Question

Why does Mott scattering polarise electrons at second Born order but not at first, and where is the backward maximum?

I send unpolarised electrons of kinetic energy 1 MeV onto a copper nucleus (Z = 29), which I treat as a fixed point charge. The first Born amplitude contains a spin-dependent term, yet the polarisation it gives is zero. What is the smallest model in which I can watch the polarisation appear? How does it compare with the leading-order Sherman function of the Coulomb field, and at what angle is the polarisation largest?

Answer

The polarisation comes from a phase difference between two amplitudes. Two partial waves, s₁/₂ and p₁/₂, are enough to produce it, and that model can be solved to all orders. At leading order the Coulomb result is the model's result times one function of angle.

1. Conventions

Set ħ and the speed of light to 1. The electron has mass m, total energy E, momentum p, speed β = p/E and γ = E/m. It obeys the Dirac equation with potential energy V = −Zα exp(−μr)/r, where α is the fine-structure constant. Recoil and radiation are left out. The Coulomb amplitudes are expanded in Zα at fixed screening μ, and μ → 0 is taken afterwards.

The unit vectors u and v point along the incoming and outgoing momenta and enclose the angle θ, with 0 < θ < π. Write

n = u×v/sin θ,   s = sin(θ/2),   c = cos(θ/2).

For an incoming rest-frame spinor χ the scattered wave is Mχ exp(ipr)/r. Rotation and reflection symmetry give M = f + h σ·n, with σ the Pauli matrices. An unpolarised beam leaves with spin density matrix proportional to MM†, so its polarisation is Sn, where the Sherman function is

S = 2 Re(f h*)/(|f|² + |h|²).   (1)

Now introduce the matrix

Q = Q(v,u) = (σ·v)(σ·u) = cos θ − i sin θ σ·n

and write M = X + YQ. Then f = X + Y cos θ and h = −iY sin θ, and (1) becomes

S = −2 sin θ Im(XY*)/[|X|² + |Y|² + 2 cos θ Re(XY*)].   (2)

2. First Born approximation

Put a = E + m and b = E − m, so that ab = p². The incoming Dirac spinor has upper components √a χ and lower components √b (σ·u)χ, so the overlap of outgoing and incoming spinors is the matrix a + bQ. The Born amplitude is −1/(4π) times this overlap times the Fourier transform of V. That transform is −4πZα/(q² + μ²), with q² = 2p²(1 − u·v). Hence

M₁(v,u) = K(a + bQ)/(1 + ε − u·v),   (3)

with K = Zα/(2p²) and ε = μ²/(2p²).

Here X and Y are real. So f is real and h is imaginary: they are 90° out of phase, and S = 0.

3. The two-channel model

Replace the denominator in (3) by 1, its unscreened value at 90°. This leaves K(a + bQ).

Let ⟨…⟩ denote the average over a direction w. Since (σ·w)² = 1 and ⟨w⟩ = 0,

⟨Q(v,w)Q(w,u)⟩ = Q(v,u),   ⟨Q(v,w)⟩ = 0.

The kernels 1 and Q are therefore orthogonal projectors. The first projects onto s₁/₂, with angular functions χ, and the second onto p₁/₂, with angular functions (σ·v)χ. Each channel has its own phase shift, δ₀ or δ₁, and contributes exp(iδ) sin δ/p. With x = tan δ₀ and y = tan δ₁,

pM = x/(1 − ix) + Q y/(1 − iy).   (4)

The model is defined by assuming x = pKa and y = pKb. It is then unitary at any coupling and reduces to K(a + bQ) at first order. Inserting (4) in (2) gives

S = −2xy(x − y) sin θ/[x² + y² + 2xy cos θ + 2x²y²(1 + cos θ)].

This vanishes if either channel is switched off, or if the two phase shifts are equal. Now use

xy = (Zα/2)²,   x − y = Zαm/p,

a² + b² + 2ab cos θ = 4E²(1 − β²s²).

The model's Sherman function, to all orders, is

S_model = −Zαβ√(1 − β²) sc/[1 − β²s² + (Zαβc/2)²].   (5)

Its first-order term follows from a rule that also covers the Coulomb field. Suppose X/Y = (a/b)(1 + ρ + iξ), with ρ and ξ real and of first order in Zα. To that order ρ drops out of (2), leaving

S = −ξ β² sc/(1 − β²s²).   (6)

In the model the relative phase ξ is the same at every angle: ξ₀ = x − y = Zαm/p.

4. The relative phase for the Coulomb field

By (6) we need the imaginary parts of X and Y at second order. They follow from the unitarity relation

[M(v,u) − M(u,v)†]/(2i) = p⟨M(w,v)† M(w,u)⟩.

Because Q(u,v)† = Q(v,u), the left side is Im X + Q Im Y. On the right insert (3), with D = 1 + ε − u·w and D′ = 1 + ε − v·w:

Im X + Q Im Y = pK²⟨[a² + b²Q + ab(Q(v,w) + Q(w,u))]/(DD′)⟩.

The weight 1/(DD′) is symmetric under reflection in the scattering plane and under exchange of u and v. Two scalars I and J therefore describe the averages:

⟨1/(DD′)⟩ = I,   ⟨w/(DD′)⟩ = J(u + v).

Putting u + v in place of w in Q(v,w) + Q(w,u) gives 2(1 + Q), so

Im X = pK²(a²I + 2abJ),   Im Y = pK²(b²I + 2abJ).   (7)

Divide these by the first-order values Ka/(2s² + ε) and Kb/(2s² + ε), and subtract:

ξ = ξ₀(2s² + ε)(I − 2J).   (8)

To find J, take the scalar product of its definition with u and use u·w = 1 + ε − D. This gives

2c²J = (1 + ε)I − L,   L = ⟨1/D′⟩ = ½ ln[(2 + ε)/ε],

and so I − 2J = [L − (s² + ε)I]/c².

To find I, use 1/(DD′) = ∫₀¹ dτ/[τD + (1 − τ)D′]². With P = τu + (1 − τ)v, the angular average of the integrand is 1/[(1 + ε)² − P²]. Writing d = ε(2 + ε) and R = √(s² + d),

I = ∫₀¹ dτ/[d + 4τ(1 − τ)s²] = ln[(R + s)²/d]/(2sR).

As ε → 0, L approaches ½ ln(2/ε), s²I approaches ½ ln(2s²/ε), and εI vanishes. The logarithms of ε cancel, leaving I − 2J = −(ln s)/c². Thus

ξ = ξ₀G,   G = −2(s²/c²) ln s.

Inserting this in (6) gives the Sherman function of the point Coulomb field to first order in Zα:

S = 2Zαβ√(1 − β²) sin³(θ/2) ln sin(θ/2)/{cos(θ/2)[1 − β² sin²(θ/2)]}.   (9)

It is negative, so the electrons are polarised opposite to n. At a right angle,

S(90°) = −(ln 2) Zαβ√(1 − β²)/(2 − β²).

5. Comparison, with numbers for copper

Equation (9) is the first-order term of (5) multiplied by G. The two channels thus give the sign, the proportionality to Zα and the whole energy dependence at fixed angle.

In terms of z = s², G = −z ln z/(1 − z). Its derivative, (z − 1 − ln z)/(1 − z)², is positive because ln z < z − 1. So G rises steadily from 0 in the forward direction to 1 in the backward direction, where the ratio of the two first-order results tends to 1.

With Z = 29, kinetic energy 1 MeV and m = 0.5110 MeV, we have Zα = 0.2116, γ = 2.957 and β = 0.9411. The model's phase shifts are δ₀ = 0.1493 rad and δ₁ = 0.0743 rad, and ξ₀ = 0.0760.

θ       G        model (5)   model, first order   Coulomb (9)
60°     0.462    -0.0371     -0.0375              -0.0173
90°     0.693    -0.0599     -0.0604              -0.0419
120°    0.863    -0.0862     -0.0869              -0.0750
150°    0.966    -0.0966     -0.0969              -0.0936
170°    0.996    -0.0483     -0.0483              -0.0481

6. The backward maximum

The denominator of (5) equals Ac² + s²/γ², with A = 1 + (Zαβ/2)². The model's |S| is therefore largest at

tan(θ/2) = γ√A,   where S_model = −Zαβ/(2√A).

This is θ = 142.8°, with S_model = -0.0991. At first order A is replaced by 1, so tan(θ/2) = γ, which gives θ = 142.6° and a polarisation of -0.0996.

Since G increases with angle and stays below 1, the maximum of |S| in the first-order Coulomb result (9) must be lower than that of the model's first-order term and lie farther back. Setting the derivative of ln|S| with respect to ln s to zero in (9) gives

3 + 1/ln s + s²/c² + 2β²s²/(1 − β²s²) = 0.

For β = 0.9411 the root is s = 0.9553. To first order in Zα, a point copper nucleus therefore polarises 1 MeV electrons most strongly at θ = 145.6°, where S = -0.0947. The condition does not contain Z, so at this order the energy sets the position of the maximum and its height is proportional to Z.

Over which angles do two partial waves reproduce the Coulomb polarisation? The plot shows S against θ for Z = 29 and kinetic energy 1 MeV: the model (5) and its first-order term almost coincide, while the Coulomb result (9) is smaller in magnitude than that term by the factor G. The model thus greatly overestimates the polarisation at forward angles, but it comes close near the Coulomb maximum of |S| at 145.6°, and the curves merge as they return to zero in the backward direction.

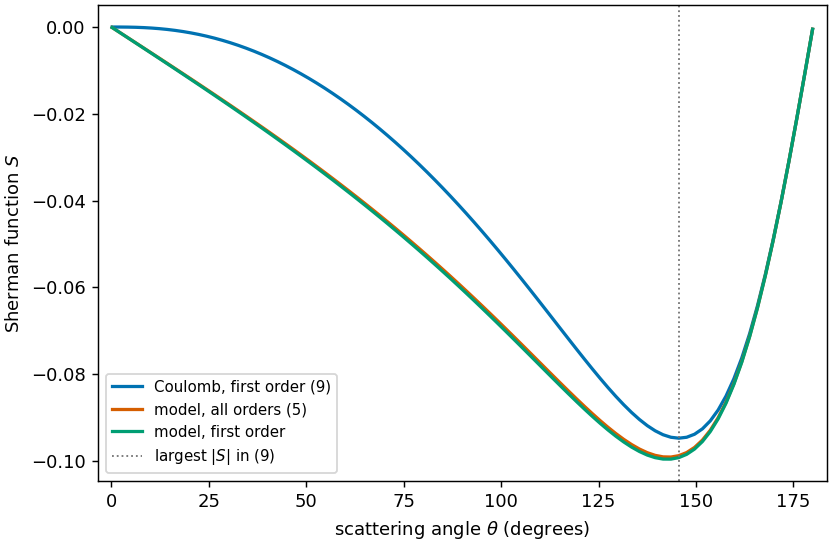

